# Reading a permittivity from polarization curves

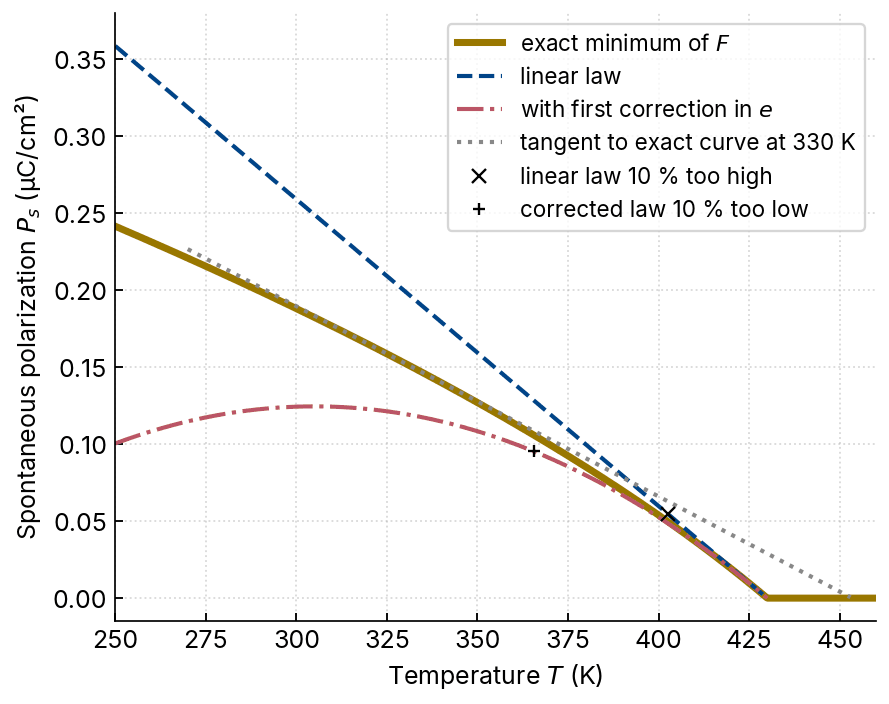

**The corner at 430 K.** This is a mean-field model of an improper ferroelectric, with round illustrative coefficients. Another order sets in at the corner, and the polarization follows its squared amplitude $x$. The olive curve minimizes the free energy $F$ at zero field. To the right of the corner, the relative permittivity is 10. To the left, a small field along $P_s$ can also strengthen the order, which adds a contribution $\Delta\varepsilon$. It isn't plotted, but the slopes contain it.

**The blue dashed line, end to end.** In this model, a field of 1 MV/cm along $P_s$ changes the order as much as cooling by 8.0 K. The extra polarization per unit field is therefore 8.0 K/(MV/cm) times the steepness of $P_s(T)$. Dividing by the vacuum permittivity gives

$$\Delta\varepsilon\approx 90\,\left|\frac{dP_s}{dT}\right|,$$

with the slope in µC/(cm² K). The blue line drops from about 0.36 to zero over 180 K, a slope of 0.0020. So $\Delta\varepsilon\approx0.18$ just below the corner: on cooling, the permittivity steps from 10 to about 10.18.

**The grey dotted line, where it touches the olive curve.** Take the slope from the two ends of the grey line and multiply by 90. You should get about 0.11, the contribution at 330 K. The ordered crystal has become harder for the field to change. The background is held at 10 here; in a real crystal, a drift of only one percent would be as large as this contribution.

**The × mark.** Here the blue line overstates the polarization by 10 %. It overstates $\Delta\varepsilon$ by 20 %. The factor of two is exact in this model, because the equilibrium order obeys

$$\alpha(T_0-T)=Bx+ex^2,$$

where $T_0$ is the corner temperature, $\alpha$, $B$ and $e$ are positive constants, and $e$ bends the curve. The last term adds a fraction $ex/B$ to the ratio of blue to olive heights, but $2ex/B$ to the ratio of their slopes. At the mark, then, $\Delta\varepsilon\approx0.18/1.2=0.15$.

This gives an estimate without a tangent. At any temperature below the corner, read the gap between blue and olive as a fraction of the olive height, double it, add one, and divide 0.18 by the result. Try it at the left edge of the figure.

**The top of the red dash-dotted curve.** This curve keeps only the first correction in $e$. At its summit the slope is zero, so it predicts no field-induced strengthening of the order at all; farther left, $\Delta\varepsilon$ would even be negative. The olive curve keeps climbing through the same temperatures, so both predictions come from cutting off the series.